\section*{Strain gradients and second-order response in a silicon guide}

\textbf{Question.} A silicon guide of height $h=220$ nm lies under a compressive nitride cap. Let $y$ run upwards from its bottom face, and let $\varepsilon(y)$ be the lateral strain along its vertical centre line, with tension positive. The model assumes $\varepsilon_{\mathrm b}=0.03\,\%$ at the bottom, $\varepsilon_{\mathrm t}=0.15\,\%$ at the top, and the profile
\begin{equation}
\varepsilon(y)=\varepsilon_{\mathrm b}+(\varepsilon_{\mathrm t}-\varepsilon_{\mathrm b})\,\frac{e^{y/\ell}-1}{e^{h/\ell}-1},
\label{profile}
\end{equation}
with an assumed length $\ell=110$ nm. Predict how the height-averaged bulk component $\chi=\chi^{(2)}_{yyy}$ responds to each change, made separately:
\begin{enumerate}
\item[(A)] a uniform lateral strain of $0.1\,\%$ is added;
\item[(B)] the cap stress is multiplied by $-0.5$, so that the cap becomes tensile;
\item[(C)] the height becomes $300$ nm, with both end strains and $\ell$ held;
\item[(D)] $\ell$ becomes $55$ nm, with both end strains held;
\item[(E)] the bottom strain becomes $0.18\,\%$, with the top strain held.
\end{enumerate}
For (B), assume linear elasticity and no source of strain other than the cap. For (D), also find the average with the assumed model weight $w(y)=2\sin^2(\pi y/h)$.

\subsection*{Solution: the rule}

Silicon has the diamond structure (compiled by Wing, 2021): identical atoms at lattice points $\mathbf R$ and at $\mathbf R+\boldsymbol\tau$. A uniform strain gives a new lattice and a new offset $\boldsymbol\tau'$, including any relative shift of the two sublattices. The inversion $\mathbf r\to\boldsymbol\tau'-\mathbf r$ exchanges the sublattices, so the strained crystal keeps an inversion centre. A third-rank tensor changes sign under inversion. If the bulk response shares the symmetry of the structure, then $\chi^{(2)}=-\chi^{(2)}=0$ under uniform strain.

Now let the local response be a smooth function of the strain and its derivatives. Inversion leaves strain unchanged but reverses its first gradient. The lowest term that inversion permits is therefore linear in the gradient. The model keeps this order and one coupling, to the vertical gradient of lateral strain:
\begin{equation}
\chi(y)=\Gamma\,\frac{d\varepsilon}{dy},\qquad \Gamma=100\ \mathrm{nm^2/V}\ \text{(assumed, constant)}.
\label{local}
\end{equation}
The unweighted average follows by integration:
\begin{equation}
\bar\chi=\frac1h\int_0^h\Gamma\,\frac{d\varepsilon}{dy}\,dy
=\Gamma\,\frac{\varepsilon_{\mathrm t}-\varepsilon_{\mathrm b}}{h}.
\label{rule}
\end{equation}

\subsection*{Prediction by reasoning}

\begin{enumerate}
\item[(A)] Both end strains rise equally. Their difference, and hence $\bar\chi$, stays the same.
\item[(B)] Every strain scales with the cap stress. The response changes sign and its magnitude halves.
\item[(C)] The same strain difference is spread over a greater height. The sign stays and the magnitude falls as $1/h$.
\item[(D)] The end strains and height are unchanged, so the unweighted $\bar\chi$ is unchanged. The gradient, however, moves towards the top face, where $w$ vanishes. The weighted average falls.
\item[(E)] The bottom is now stretched more than the top. The response changes sign although both faces remain in tension.
\end{enumerate}

\subsection*{Calculation}

Before any change, the mean gradient is $54.5\ \mathrm{cm^{-1}}$, and equation \eqref{rule} gives
\begin{equation}
\bar\chi_0=0.545\ \mathrm{pm/V}.
\end{equation}
Inserting the altered end strains or height into equation \eqref{rule} gives:

\begin{center}
\begin{tabular}{lccc}
Change & $\varepsilon_{\mathrm t}-\varepsilon_{\mathrm b}$ (\%) & $\bar\chi$ (pm/V) & $\bar\chi/\bar\chi_0$\\
\hline
(A) uniform strain & $0.120$ & $0.545$ & $1$\\
(B) cap stress & $-0.0600$ & $-0.273$ & $-0.500$\\
(C) height & $0.120$ & $0.400$ & $0.733$\\
(D) profile length & $0.120$ & $0.545$ & $1$\\
(E) bottom strain & $-0.0300$ & $-0.136$ & $-0.250$
\end{tabular}
\end{center}

For the weighted average in (D), set $u=y/h$ and $a=h/\ell$. The weight has unit mean, and $2\sin^2(\pi u)=1-\cos(2\pi u)$. Equations \eqref{profile} and \eqref{local} then give
\begin{equation}
\frac{\bar\chi_w}{\bar\chi_0}
=1-\frac{a}{e^a-1}\int_0^1 e^{au}\cos(2\pi u)\,du.
\end{equation}
The integral equals $a(e^a-1)/(a^2+4\pi^2)$, so
\begin{equation}
\frac{\bar\chi_w}{\bar\chi_0}
=1-\frac{a^2}{a^2+4\pi^2}
=\frac{4\pi^2}{a^2+4\pi^2}.
\label{weighted}
\end{equation}
Shortening $\ell$ raises $a$ from $2$ to $4$. The ratio in equation \eqref{weighted} falls from $0.908$ to $0.712$, and the weighted response falls from $0.495$ to $0.388$ pm/V.

Shortening $\ell$ concentrates the local response near the top face, where the weight vanishes, and lowers it at mid-height, where the weight is largest. The curves show $\chi(y)/\bar\chi_0$ for $\ell=110$ nm and $\ell=55$ nm, together with $w(y)$, for $h=220$ nm and end strains held at $0.03\,\%$ and $0.15\,\%$. All three have unit mean over the height, so only the overlap with the weight changes the weighted average.

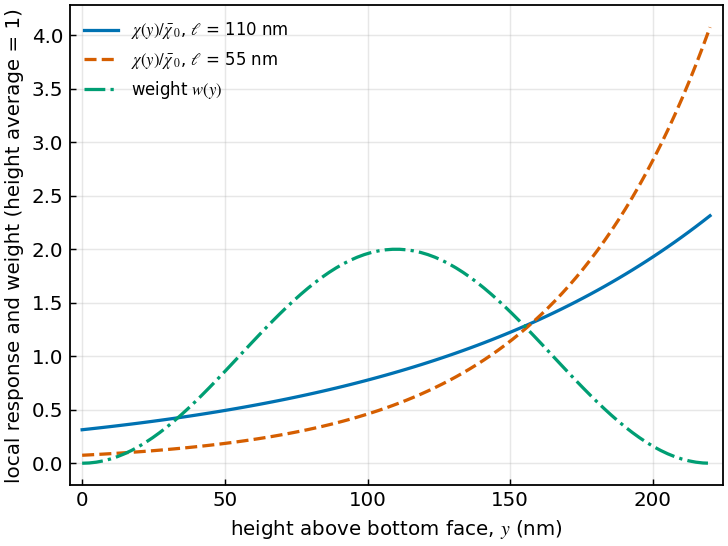

\textbf{Answer.} The unweighted response is unchanged in (A) and (D), reversed in (B) and (E), and reduced without a change of sign in (C). The weighted response in (D) is reduced because the gradient moves towards the top face, where the weight vanishes. The values in pm/V belong to the model with its assumed strains and coupling.